# Bertrand's theorem and the level splitting of a screened donor in Ge

## Problem

I model a donor in doped Ge as one spinless electron bound to a point charge $+e$ in a uniform dielectric. The data are:

- the static dielectric constant $\varepsilon$ = 16.2 (compiled room-temperature value, Ioffe Institute), which I assume to hold at the working temperature;
- an assumed isotropic effective mass $m$ = 0.2 $m_e$, in a single parabolic valley;
- the temperature $T$ = 77 K and the free-electron density $n_e$ = 10¹⁴ cm⁻³.

I assume that the free electrons form a Boltzmann gas on a fixed neutralising background and screen the donor linearly and statically. All numerical results belong to this model.

**(a)** Derive the ratio of radial to angular frequency near a circular orbit, and find the attractive central potentials in which every bound orbit closes.

**(b)** Turn the result into a statement about degeneracy, using Einstein–Brillouin–Keller (EBK) quantisation.

**(c)** For the screened donor, find the frequency ratio and the advance of the pericentre for a nearly circular orbit with angular momentum $L=5\hbar/2$.

**(d)** Find the EBK splitting of the 3p and 3d levels, and recover it from the orbital frequencies.

## Solution

### Frequencies from the radial action

I take $V(r)$ smooth, with $V'>0$ for all $r>0$, and consider orbits with $L>0$. A bound orbit runs between turning points $r_1$ and $r_2$, and its radial action is

$$I_r(E,L)=\frac1\pi\int_{r_1}^{r_2}p_r\,dr,\qquad p_r=\sqrt{2m\,[E-V(r)]-\frac{L^2}{r^2}}. \tag{1}$$

Let $\tau$ be the time from one pericentre to the next and $\Phi$ the angle swept in that time. I define $\omega_r=2\pi/\tau$ and the mean angular frequency $\omega_\phi=\Phi/\tau$. Since $p_r$ vanishes at both limits, differentiating (1) gives no boundary terms. With $\dot r=\pm p_r/m$ and $\dot\phi=L/mr^2$,

$$\frac{\partial I_r}{\partial E}=\frac1\pi\int_{r_1}^{r_2}\frac{m\,dr}{p_r}=\frac1{\omega_r},\qquad 
\frac{\partial I_r}{\partial L}=-\frac1\pi\int_{r_1}^{r_2}\frac{L\,dr}{r^2p_r}=-\frac{\Phi}{2\pi}. \tag{2}$$

Solving for $dE$, I get

$$dE=\omega_r\,dI_r+\omega_\phi\,dL,\qquad \rho\equiv\frac{\omega_r}{\omega_\phi}=\frac{2\pi}{\Phi}. \tag{3}$$

A non-circular orbit closes if and only if $\rho$ is rational. The pericentre advances by $\chi=\Phi-2\pi$ in each radial period.

### (a) Bertrand's theorem

**Nearly circular orbits.** A circular orbit sits at a stationary point of $V_{\rm eff}=V+L^2/2mr^2$, so that

$$L^2=mV'r^3,\qquad \omega_\phi^2=\frac{V'}{mr}. \tag{4}$$

Small radial oscillations about it have $m\omega_r^2=V_{\rm eff}''=V''+(3/r)\,V'$. In the limit of zero amplitude, $\rho$ therefore tends to

$$\beta=\sqrt{3+\frac{rV''}{V'}}. \tag{5}$$

**Closure forces a power law.** I now suppose that every bound orbit closes and that $\beta^2>0$ at some radius. On an interval of radii with $\beta^2>0$, the orbits of small amplitude form a connected family on which $\rho$ is continuous. A continuous function with rational values is constant on such a family. Its limit $\beta$ is then the same constant.

Being continuous, $\beta^2$ cannot drop from this positive constant to zero at an end of the interval, so the interval covers all $r>0$. With $s=\beta^2$, integration of (5) gives

$$V'=Cr^{\,s-3},\qquad C>0.$$

**Finite amplitude selects two powers.** Binet's equation for $u=1/r$ reads

$$\frac{d^2u}{d\phi^2}+u=\frac{mr^2V'}{L^2}=\frac{mC}{L^2}\,u^{1-s}.$$

The circular solution has $u_0^s=mC/L^2$. I put $u=u_0(1+w)$ and expand $(1+w)^{1-s}$ through third order:

$$\frac{d^2w}{d\phi^2}+sw+c_2w^2+c_3w^3=0,\qquad c_2=\frac{s(1-s)}2,\quad c_3=-\frac{s(1-s^2)}6 .$$

The solution has period $\Phi=2\pi/\rho$ in $\phi$. Let $A$ be the amplitude of its fundamental. Balancing the constant term and the second harmonic at order $A^2$ gives

$$w=A\cos\rho\phi+\frac{c_2A^2}{s}\left(-\frac12+\frac16\cos2\rho\phi\right)+O(A^3).$$

At order $A^3$, the term $c_2w^2$ contributes $-5c_2^2A^3/6s$ to the coefficient of $\cos\rho\phi$, and $c_3w^3$ contributes $3c_3A^3/4$. These must cancel $(s-\rho^2)A$. Through order $A^2$, then,

$$\rho^2=s+\left(\frac{3c_3}4-\frac{5c_2^2}{6s}\right)A^2=s\left[1-\frac{(s-1)(s-4)}{12}A^2\right]. \tag{6}$$

Since $\rho$ must be independent of $A$, either $s=1$ or $s=4$. Up to an additive constant, the candidates are $V=-k/r$ and $V=\kappa r^2$, with $k$ and $\kappa$ positive.

**Both candidates close every bound orbit.** I use the integral

$$\frac1\pi\int_{z_1}^{z_2}\frac{\sqrt{(z-z_1)(z_2-z)}}{z}\,dz=\frac{z_1+z_2}2-\sqrt{z_1z_2},\qquad 0<z_1<z_2.$$

For $V=-k/r$ and $E<0$, I take $z=r$. The turning points have sum $k/|E|$ and product $L^2/2m|E|$, and the prefactor in (1) is $\sqrt{2m|E|}$. Hence $I_r=k\sqrt{m/2|E|}-L$.

For $V=\kappa r^2$, I take $z=r^2$. The sum is $E/\kappa$, the product is $L^2/2m\kappa$, and the prefactor is $\tfrac12\sqrt{2m\kappa}$. Hence $2I_r=E\sqrt{m/2\kappa}-L$. The two energies are

$$E=-\frac{mk^2}{2(I_r+L)^2},\qquad E=\sqrt{\frac{2\kappa}{m}}\,(2I_r+L). \tag{7}$$

By (3), $\rho=1$ in the first case and $\rho=2$ in the second, at every amplitude. Under my premises these are thus the only potentials in which all bound orbits close, which is Bertrand's theorem.

### (b) The semiclassical form

In three dimensions, with two smooth radial turning points, the EBK conditions are

$$I_r=\hbar\left(n_r+\tfrac12\right),\qquad L=\hbar\left(l+\tfrac12\right),\qquad n_r,\,l=0,1,2,\dots$$

I treat $n_r$ and $l$ as continuous when differentiating. Equation (3) becomes

$$\frac{\partial E/\partial n_r}{\partial E/\partial l}=\frac{\omega_r}{\omega_\phi}=\rho. \tag{8}$$

Here $\rho$ belongs to the orbit with the given actions, and it reduces to $\beta$ as $I_r\to0$. The energies (7) turn into

$$E=-\frac{mk^2}{2\hbar^2(n_r+l+1)^2},\qquad E=\hbar\sqrt{\frac{2\kappa}m}\left(2n_r+l+\frac32\right). \tag{9}$$

The Coulomb levels depend on $n_r+l$ alone, and the oscillator levels on $2n_r+l$ alone.

Conversely, suppose that $E$ depends on a single combination $\gamma n_r+l$, with constant $\gamma>0$, throughout the range of bound actions. Then (8) gives $\rho=\gamma$ for every orbit. Equation (5) forces a power law, and (6) forces $\gamma=1$ or $\gamma=2$. No other potential in the class has an EBK spectrum of this form.

### (c) A nearly circular orbit of the donor

In an electrostatic potential $U$, the linearised Boltzmann distribution gives an induced charge density $-n_ee^2U/k_BT$. Away from the donor, Poisson's equation becomes $\nabla^2U=U/\lambda^2$. The decaying solution with charge $+e$ at the origin gives the electron the potential energy

$$V=-\frac kr\exp\left(-\frac r\lambda\right),\qquad k=\frac{e^2}{4\pi\varepsilon\varepsilon_0},\qquad \lambda=\sqrt{\frac{\varepsilon\varepsilon_0k_BT}{n_ee^2}} .$$

The data fix the following scales.

| Quantity | Value |
|---|---|
| Coupling $k$ | 88.9 meV nm |
| Debye length $\lambda$ | 244 nm |
| Effective Bohr radius $a=\hbar^2/mk$ | 4.29 nm |
| Energy unit $E_*=k/a=mk^2/\hbar^2$ | 20.74 meV |
| Screening parameter $\mu=a/\lambda$ | 0.01759 |

With $x=r/\lambda$, I find $V'=k(1+x)\exp(-x)/r^2$ and $rV''/V'=-2-x^2/(1+x)$. Equation (5) gives

$$\beta^2=1-\frac{x^2}{1+x}. \tag{10}$$

This is positive for $x<(1+\sqrt5)/2$. In that range $\beta$ is below 1 and varies with radius, so by part (a) the screened donor has bound orbits that do not close.

Writing $\Lambda=L/\hbar$, I turn the circular-orbit condition (4) into

$$x(1+x)\exp(-x)=\mu\Lambda^2 .$$

The left side has derivative $(1+x-x^2)\exp(-x)$, which is positive in the stable range, so there is at most one stable root. For $\Lambda=5/2$ it is $x$ = 0.1105, a radius of 26.9 nm. The frequencies are

$\omega_\phi=L/mr^2$ = 1.994 × 10¹² s⁻¹ and $\omega_r=\beta\omega_\phi$ = 1.983 × 10¹² s⁻¹.

Their ratio is $\beta$ = **0.99448**, and the pericentre advances by $\chi=2\pi(1/\beta-1)$, or **2.00°** per radial period.

### (d) The 3p–3d splitting

I define $N=(I_r+L)/\hbar$, which equals $n_r+l+1$ on a quantised orbit. The 3p level has $(n_r,l)=(1,1)$ and $\Lambda=3/2$. The 3d level has $(0,2)$ and $\Lambda=5/2$. Both have $N=3$, so without screening (9) puts both at $-E_*/18$ = −1.152 meV.

**Splitting as a frequency mismatch.** Along a path of constant $N$, $dI_r=-dL$, and (3) gives $dE=(\omega_\phi-\omega_r)\,dL$. Because $\omega_\phi-\omega_r=\omega_r\chi/2\pi$,

$$\Delta E\equiv E_{3d}-E_{3p}=\int_{3/2}^{5/2}\hbar\omega_r\,\frac{\chi}{2\pi}\,d\Lambda\qquad(N=3). \tag{11}$$

The splitting is the radial quantum $\hbar\omega_r$ times the fraction of a turn by which the orbit fails to close, averaged over the orbits between the two levels.

**Expansion in the screening.** At fixed actions and small $\mu$, I expand

$$V=-\frac kr+\frac k\lambda-\frac{kr}{2\lambda^2}+\frac{kr^2}{6\lambda^3}+O(\lambda^{-4}).$$

The constant shifts all energies equally. For the remaining terms, varying (1) at fixed $I_r$ and $L$ gives $\delta E=\langle\delta V\rangle$, a time average over the unperturbed orbit. These terms start at order $\mu^2$, so their second-order effect starts at $\mu^4$.

The Kepler ellipse is $r=aN^2(1-\eta\cos\psi)$, with eccentric anomaly $\psi$ and eccentricity $\eta=\sqrt{1-\Lambda^2/N^2}$. Time advances as $dt\propto(1-\eta\cos\psi)\,d\psi$. The averages are

$$\langle r\rangle=aN^2\left(1+\frac{\eta^2}2\right)=\frac a2(3N^2-\Lambda^2),$$

$$\langle r^2\rangle=a^2N^4\left(1+\frac{3\eta^2}2\right)=\frac{a^2N^2}2(5N^2-3\Lambda^2).$$

Inserting them, I obtain

$$\frac E{E_*}=-\frac1{2N^2}+\mu-\frac{\mu^2}4(3N^2-\Lambda^2)+\frac{\mu^3N^2}{12}(5N^2-3\Lambda^2)+O(\mu^4). \tag{12}$$

The two levels differ by 4 in $\Lambda^2$, so

$$\Delta E=E_*\left[\mu^2(1-9\mu)+O(\mu^4)\right].$$

The $\mu^2$ term alone gives 0.00641 meV, and the two terms together give 0.00540 meV.

**The unexpanded potential.** With $y=r/a$, equation (1) reads

$$N-\Lambda=\frac1\pi\int_{y_1}^{y_2}\sqrt{\frac{2E}{E_*}+\frac{2\exp(-\mu y)}y-\frac{\Lambda^2}{y^2}}\;dy .$$

I solve this numerically for $E$ at $N=3$, starting from (12), and then evaluate the two integrals in (2). The middle row of the table is an unquantised orbit that I need for (11).

| Orbit | $\Lambda$ | $E$ (meV) | $\hbar\omega_r$ (meV) | $\chi$ (degrees) | $\hbar\omega_r\chi/2\pi$ (meV) |
|---|---|---|---|---|---|
| 3p | 3/2 | -0.82425 | 0.7430 | 1.999 | 0.004125 |
| intermediate | 2 | -0.82184 | 0.7428 | 2.673 | 0.005515 |
| 3d | 5/2 | -0.81873 | 0.7425 | 3.355 | 0.006919 |

Subtracting the energies gives

$\Delta E$ = **0.00552 meV**,

with 3d above 3p. The two-term expansion is lower than this by 2.2 percent. Simpson's rule for (11), with weights 1/6, 4/6 and 1/6 on the last column, gives 0.00552 meV. The orbital frequencies thus reproduce the splitting in sign and size.

**The role of the radial action.** The 3d orbit has the same $L$ as the orbit of part (c), but its pericentre advances further, because it carries $I_r=\hbar/2$. Differentiating (12) and using (3), I find

$$\frac{\chi}{2\pi}=\frac{(\partial E/\partial\Lambda)_N}{(\partial E/\partial N)_\Lambda}=\frac12\mu^2\Lambda N^3+O(\mu^3).$$

For a circular orbit $N=\Lambda$, and this becomes $\mu^2\Lambda^4/2$. Equation (10) gives the same leading term, since $1/\beta-1\simeq x^2/2$ and $x\simeq\mu\Lambda^2$.

At leading order the two advances therefore stand in the ratio $(N/\Lambda)^3=(6/5)^3$ = 1.73; the unexpanded potential gives 1.68. For the 3d level, the ratio of derivatives in (8) is $\rho$ = 0.99077, below both the near-circular value 0.99448 and the Coulomb value 1.

The comparison of the two advances extends to other angular momenta, so I plot $\chi$ against $\Lambda$ at fixed $\mu$ = 0.01759. At leading order the advance grows as $\Lambda^4$ for nearly circular orbits and linearly along $N=3$, and the two curves meet at $\Lambda=3$, where the radial action vanishes. The unexpanded potential gives somewhat smaller advances in both cases, as shown by the curve from (10) and by the three points, which are, from left to right, the 3p, intermediate and 3d orbits.

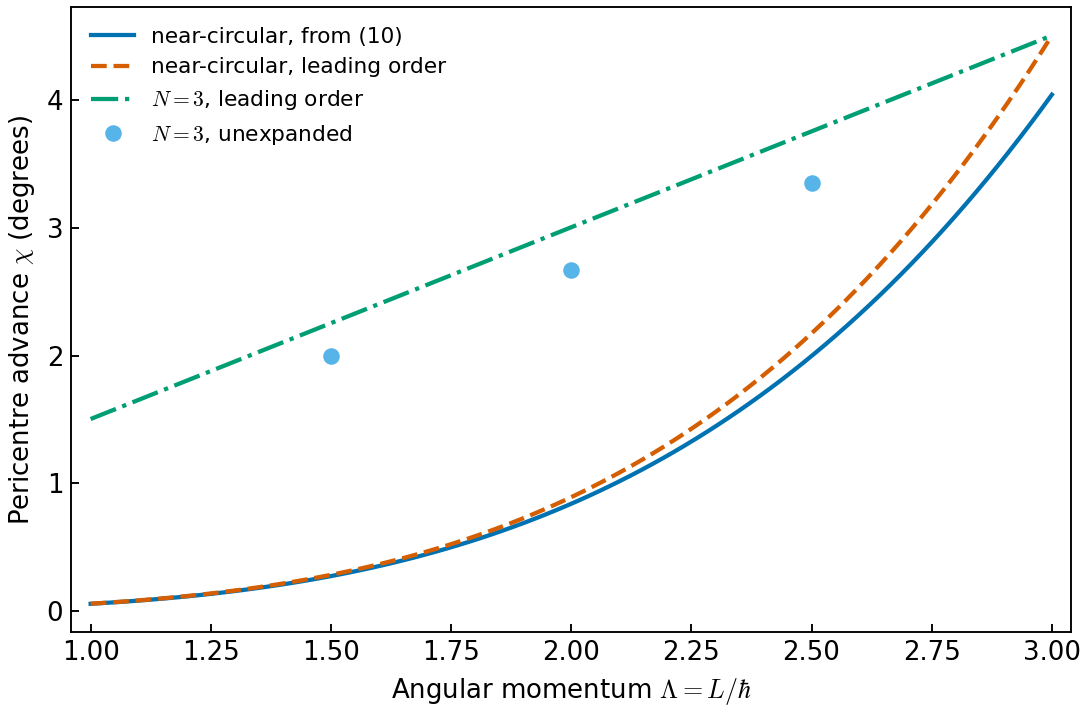

